# Late-time solvent loss in a soft-baked film

**Conventions.** A flat film of thickness $h$ lies on a substrate at $z=0$ and has its free surface at $z=h$. The solvent concentration $c(z,t)$ is mass per volume, and $t=0$ is the start of the bake. The premises of all problems are:

- the diffusion coefficient $D$ is the same at every depth, concentration and time of the bake;
- the thickness $h$ stays constant;
- the substrate passes no solvent;
- the concentration at the free surface is zero for $t>0$.

The initial concentration is uniform, $c(z,0)=c_0$, except in Problem 6. The remaining fraction $f$ is the solvent in the film at time $t$ divided by the solvent in it at $t=0$.

## Problem 1: One variable instead of three

(a) Derive the equation for $c(z,t)$ and its boundary conditions.
(b) Show that $f$ depends on $D$, $t$ and $h$ through $\tau=Dt/h^2$ alone.

### Solution

(a) Fick's law gives the flux toward the surface, $J=-D\,\partial c/\partial z$. Solvent is neither made nor consumed inside the film, so $\partial c/\partial t=-\partial J/\partial z$. With constant $D$ this becomes

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial z^2}.$$

The closed substrate requires $J(0,t)=0$, hence $\partial c/\partial z=0$ at $z=0$. The surface condition is $c(h,t)=0$.

(b) Set $x=z/h$, $\tau=Dt/h^2$ and $u=c/c_0$. The time derivative gains the factor $D/h^2$ and the second space derivative the factor $1/h^2$, so $D/h^2$ cancels:

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial x^2},\qquad \frac{\partial u}{\partial x}(0,\tau)=0,\qquad u(1,\tau)=0,\qquad u(x,0)=1.$$

No parameter is left in this problem. Its solution is also unique. The difference $w$ of two solutions obeys the same equation and boundary conditions and starts from zero. Multiplication by $2w$ and integration by parts give

$$\frac{d}{d\tau}\int_0^1w^2\,dx=-2\int_0^1\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .$$

The integral of $w^2$ starts at zero, cannot grow and cannot be negative, so $w=0$. Therefore $u$ is one definite function of $x$ and $\tau$, and

$$f=\frac{1}{c_0h}\int_0^hc\,dz=\int_0^1u(x,\tau)\,dx$$

is a function of $\tau$ alone.

## Problem 2: The decay modes

(a) Find all products $X(x)e^{-\lambda\tau}$ that satisfy the equation and both boundary conditions.
(b) Show that different modes are orthogonal on $0\le x\le1$.

### Solution

(a) Insertion gives $X''=-\lambda X$ with $X'(0)=0$ and $X(1)=0$. Multiply by $X$ and integrate by parts. The boundary terms vanish, which leaves

$$\lambda\int_0^1X^2\,dx=\int_0^1X'^2\,dx\ge0 .$$

The case $\lambda=0$ would need a constant $X$, and $X(1)=0$ makes that constant zero. So $\lambda=k^2$ with $k>0$. The condition at the substrate removes the sine, and $X=\cos kx$ remains. The condition at the surface is $\cos k=0$, so

$$k_n=\frac{(2n+1)\pi}{2},\qquad \lambda_n=\frac{(2n+1)^2\pi^2}{4},\qquad n=0,1,2,\dots$$

The slowest mode has $\lambda_0=\pi^2/4$. Its profile is a quarter of a cosine wave, with the maximum at the substrate and the zero at the surface.

(b) For $m\ne n$ the product formula for cosines gives

$$\int_0^1\cos k_mx\,\cos k_nx\,dx=\frac{\sin(k_m-k_n)}{2(k_m-k_n)}+\frac{\sin(k_m+k_n)}{2(k_m+k_n)}=0,$$

because $k_m-k_n=(m-n)\pi$ and $k_m+k_n=(m+n+1)\pi$ are whole multiples of $\pi$. For $m=n$ the integral is $1/2+\sin(2k_n)/(4k_n)=1/2$.

## Problem 3: The concentration profile

Expand the uniform start in the modes of Problem 2 and write down $u(x,\tau)$.

### Solution

The modes belong to a regular Sturm–Liouville problem, so they form a complete set for square-integrable functions on $0\le x\le1$. Write $1=\sum_na_n\cos k_nx$ in the mean-square sense. Multiplication by $\cos k_nx$, integration and the norm $1/2$ give

$$a_n=2\int_0^1\cos k_nx\,dx=\frac{2\sin k_n}{k_n}=\frac{2(-1)^n}{k_n}=\frac{4(-1)^n}{(2n+1)\pi}.$$

Each mode decays with its own rate, so

$$u(x,\tau)=\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{2n+1}\cos\frac{(2n+1)\pi x}{2}\;e^{-(2n+1)^2\pi^2\tau/4}.$$

For $\tau$ above any fixed positive value, the exponential factors make this series and its term-by-term derivatives converge uniformly. The sum therefore satisfies the diffusion equation and both boundary conditions. By the uniqueness shown in Problem 1 it is the solution.

## Problem 4: The remaining fraction

(a) Integrate the profile to obtain $f(\tau)$.
(b) Check $f(0)=1$, and check the result against the flux through the surface.
(c) Show that each value of $f$ between 0 and 1 belongs to exactly one $\tau$.

### Solution

(a) The integral of $\cos k_nx$ is $(-1)^n/k_n$. The two alternating signs multiply to one, and each term becomes $2/k_n^2$ times its exponential:

$$f(\tau)=\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{1}{(2n+1)^2}\,e^{-(2n+1)^2\pi^2\tau/4}.$$

(b) The sum of the inverse squares of the odd numbers is $\pi^2/8$, so $f(0)=1$.

For $\tau>0$, the rate at which the film loses solvent must equal the outward flux at $x=1$. In scaled form this reads $df/d\tau=\partial u/\partial x$ at $x=1$. The left side is

$$\frac{df}{d\tau}=-2\sum_{n=0}^\infty e^{-k_n^2\tau}.$$

On the right side, each term is $-a_nk_n\sin k_n\,e^{-k_n^2\tau}=-2e^{-k_n^2\tau}$, since $a_nk_n=2(-1)^n$ and $\sin k_n=(-1)^n$. Both sides agree.

(c) The terms of $f$ are bounded by those of the convergent series at $\tau=0$, so $f$ is continuous for $\tau\ge0$. Its derivative is negative for $\tau>0$. It falls from 1 at $\tau=0$ toward 0 as $\tau\to\infty$, and therefore takes each value in between once. Call the corresponding time $\tau_f$.

## Problem 5: The late-time law

(a) Find the leading form of $f$ at late times and bound its relative error.
(b) Solve the leading form for the time at a chosen $f$, and bound the error of that time.
(c) Find the shape of the late concentration profile.

### Solution

(a) Take the term $n=0$ out of the sum. Since $(2n+1)^2-1=4n(n+1)$,

$$f=\frac{8}{\pi^2}e^{-\pi^2\tau/4}\,(1+r),\qquad r(\tau)=\sum_{n=1}^\infty\frac{e^{-n(n+1)\pi^2\tau}}{(2n+1)^2}.$$

Each exponential in $r$ is at most $e^{-2\pi^2\tau}$, and the inverse squares from $n=1$ on add up to $\pi^2/8-1$. Hence

$$0<r\le\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2\tau}.$$

The correction $r$ tends to zero, so the ratio of $f$ to its first term tends to one:

$$\boxed{\,f\simeq\frac{8}{\pi^2}\exp\left(-\frac{\pi^2Dt}{4h^2}\right),\qquad \frac{Dt}{h^2}\to\infty\,}$$

The prefactor $8/\pi^2$ is the share of the initial solvent that the slowest mode carries. The other modes hold the share $1-8/\pi^2$ at the start.

The full series for $f$ is compared with its first term alone, both plotted against $\tau$ for the uniform start. The first term lies too low at early times, and the two curves are no longer distinguishable by the time half of the solvent has left.

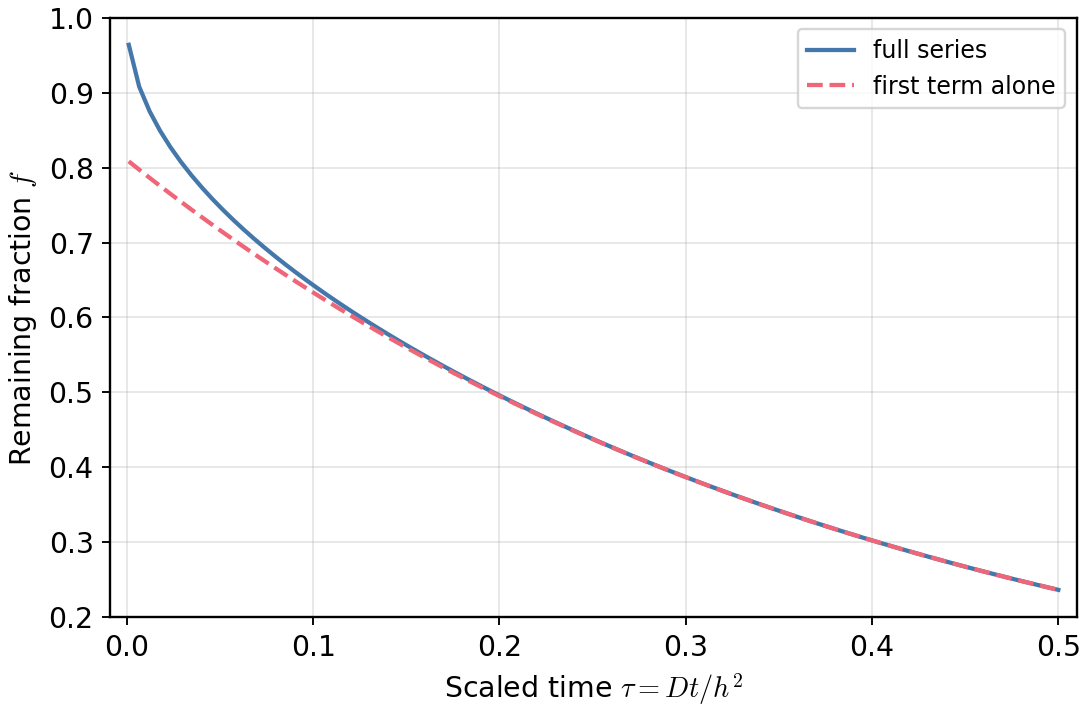

(b) For $f<8/\pi^2$ the first term alone gives the positive time

$$\tau_1=\frac{4}{\pi^2}\ln\frac{8}{\pi^2f}.$$

The full series gives $\tau_f=\tau_1+(4/\pi^2)\ln(1+r(\tau_f))$. So $\tau_f>\tau_1$, and with $\ln(1+r)<r$ the bound of part (a) yields

$$0<\tau_f-\tau_1<\left(\frac12-\frac4{\pi^2}\right)e^{-2\pi^2\tau_1}=\left(\frac12-\frac{4}{\pi^2}\right)\left(\frac{\pi^2f}{8}\right)^8.$$

The last step inserts $\tau_1$, whose logarithm is multiplied by $2\pi^2\cdot4/\pi^2=8$.

A numerical check at $f=1/2$: the first term gives $\tau_1=$ 0.19580, and the root of the series is $\tau_f=$ 0.19673. Their difference is 9.3 × 10⁻⁴, below the bound of 0.0020.

(c) The first term of the profile is $(4/\pi)\cos(\pi x/2)\,e^{-\pi^2\tau/4}$. Division by the first term of $f$ gives the late ratio of local to mean concentration:

$$\frac{u(x,\tau)}{f(\tau)}\to\frac{\pi}{2}\cos\frac{\pi x}{2}.$$

At the substrate the concentration is thus $\pi/2$ times the film average.

## Problem 6: A start that is not uniform

Let the initial profile be $c(z,0)=c_0u_0(x)$ with $u_0\ge0$ square-integrable and of mean value one, so that $c_0$ is now the initial average.

(a) Find the late-time form of $f$.
(b) Evaluate its prefactor for $u_0=\tfrac32(1-x^2)$, a film whose surface is already depleted.

### Solution

(a) The expansion coefficients are now $2\int_0^1u_0\cos k_nx\,dx$. Integration of the modes over the film gives

$$f=\sum_{n=0}^\infty A_ne^{-k_n^2\tau},\qquad A_n=\frac{2(-1)^n}{k_n}\int_0^1u_0(x)\cos k_nx\,dx .$$

The mean of $u_0$ is one, so $|A_n|\le2/k_n$. The coefficient $A_0$ is positive, because $\cos(\pi x/2)$ is positive for $0\le x<1$. Relative to the first term, the sum of all others vanishes as $\tau\to\infty$, and

$$f\simeq A_0\,e^{-\pi^2\tau/4},\qquad A_0=\frac4\pi\int_0^1u_0(x)\cos\frac{\pi x}{2}\,dx .$$

The start changes the prefactor and leaves the decay rate as it was. For $u_0=1$ the integral is $2/\pi$, which returns $A_0=8/\pi^2$.

(b) Two integrations by parts give

$$\int_0^1(1-x^2)\cos\frac{\pi x}{2}\,dx=2\left(\frac2\pi\right)^3 .$$

Multiplication by $\tfrac32\cdot\tfrac4\pi$ yields $A_0=6(2/\pi)^4=$ 0.9855, compared with $8/\pi^2=$ 0.8106 for the uniform start. The depleted film holds more of its solvent in the slowest mode. At equal initial content it therefore keeps a larger fraction at late times.

## Problem 7: Bake time and thickness

The start is uniform again.

(a) Show how the bake time to a fixed remaining fraction depends on $h$.
(b) Find the time that each further tenfold reduction of $f$ costs at late times.
(c) Now fix the remaining solvent mass per area, $m=fc_0h$, at equal $c_0$. Find the local exponent $d\ln t/d\ln h$ from the late-time law.

### Solution

(a) By Problem 4 a chosen $f$ fixes one number $\tau_f$. Hence

$$t_f=\tau_f\,\frac{h^2}{D}.$$

At equal $D$ and equal $f$ the bake time is proportional to $h^2$. This follows from the full series and holds for each $f$ between 0 and 1, early or late. The late-time law supplies the coefficient:

$$\boxed{\,t_f\simeq\frac{4h^2}{\pi^2D}\ln\frac{8}{\pi^2f}\,}$$

with the error bound of Problem 5(b), multiplied by $h^2/D$.

(b) The logarithm grows by $\ln10$ when $f$ falls by a factor of ten. The additional time is

$$\Delta t=\frac{4h^2}{\pi^2D}\ln10 .$$

The prefactor has dropped out, so by Problem 6 the same $\Delta t$ applies to a non-uniform start.

(c) With $f=m/(c_0h)$ the late-time law becomes

$$t=\frac{4h^2}{\pi^2D}\ln\frac{8c_0h}{\pi^2m}.$$

The thickness now also stands inside the logarithm. Differentiation gives

$$\frac{d\ln t}{d\ln h}=2+\frac{1}{\ln\left(8/(\pi^2f)\right)} .$$

For $f<8/\pi^2$ the exponent exceeds 2. The pure $h^2$ rule therefore refers to a fixed remaining fraction. At equal $c_0$ this is the same as a fixed mean concentration.

## Problem 8: A PMMA film with residual anisole at 180 °C

A model film stands for PMMA with residual anisole. Its thickness is 200 nm, and it is at 180 °C from $t=0$ on. The diffusion coefficient of anisole in the film at this temperature is assumed to be 1000 nm²/s. The target is a remaining fraction of 0.01. The start is uniform except in part (e).

(a) Find the bake time and bound the error of the late-time law.
(b) Find the anisole concentration at the substrate at the end of this bake, relative to $c_0$.
(c) Find the bake time of a film of 400 nm for the same remaining fraction, and for the same remaining mass per area.
(d) Find the fraction that remains if the thicker film receives the bake time of the thinner one.
(e) Find the bake time of the 200 nm film if it starts with the depleted profile of Problem 6(b).
(f) The plate is set 10 K lower. Assume an Arrhenius law for $D$ with an assumed activation energy $E_a$ of 1.0 eV, and find the new bake time for the film of part (a).

### Solution

(a) The diffusion time is $h^2/D=$ 40 s. The late-time law gives

$$t_f\simeq\frac{4h^2}{\pi^2D}\ln\frac{8}{\pi^2f},$$

which is 71.3 s. By Problem 5(b) the full series adds less than 2.0 × 10⁻¹⁵ s. Each further factor of ten in the remaining fraction costs 37.3 s.

(b) The late profile has $\pi/2$ times the mean concentration at the substrate. The mean is $fc_0$, so the concentration there is $\pi f/2=$ 0.0157 of $c_0$.

(c) For the same fraction, the time is multiplied by the squared ratio of the thicknesses, 4.0, and becomes 285 s.

For the same mass per area at equal $c_0$, the fraction must fall to $fh_1/h_2=$ 0.00500, where $h_1$ and $h_2$ are the two thicknesses. The late-time law then gives 330 s.

(d) The thicker film reaches $\tau=Dt_f/h_2^2=$ 0.445. The late-time law gives a remaining fraction of 0.270. The bound of Problem 5(a) limits the relative correction to 3.6 × 10⁻⁵. The target of 0.01 is exceeded by a factor of 27.0.

(e) The prefactor $8/\pi^2$ is replaced by $A_0=6(2/\pi)^4$. The time becomes

$$t\simeq\frac{4h^2}{\pi^2D}\ln\frac{A_0}{f},$$

which is 74.4 s. This is 3.17 s longer than with the uniform start.

(f) At a fixed fraction the bake time is proportional to $1/D$. Let $T_b$ be the absolute temperature of the first bake and $T_c$ that of the cooler one. The time is multiplied by

$$\frac{D(T_b)}{D(T_c)}=\exp\left[\frac{E_a}{k_B}\left(\frac1{T_c}-\frac1{T_b}\right)\right],$$

which equals 1.78. The new bake time is 127 s.

The bake times of the model film are collected here:

| Thickness (nm) | Start | Plate (°C) | Condition at the end | Bake time (s) |
|---|---|---|---|---|
| 200 | uniform | 180 | fraction 0.01 | 71.3 |
| 400 | uniform | 180 | fraction 0.01 | 285 |
| 400 | uniform | 180 | mass per area as in the first row | 330 |
| 200 | depleted surface | 180 | fraction 0.01 | 74.4 |
| 200 | uniform | 170 | fraction 0.01 | 127 |

These times rest on the assumed $D$ and $E_a$ and belong to the model film. At a fixed fraction, each of them changes in proportion to $1/D$ if another diffusion coefficient is inserted, and the ratio of the first two rows stays the same.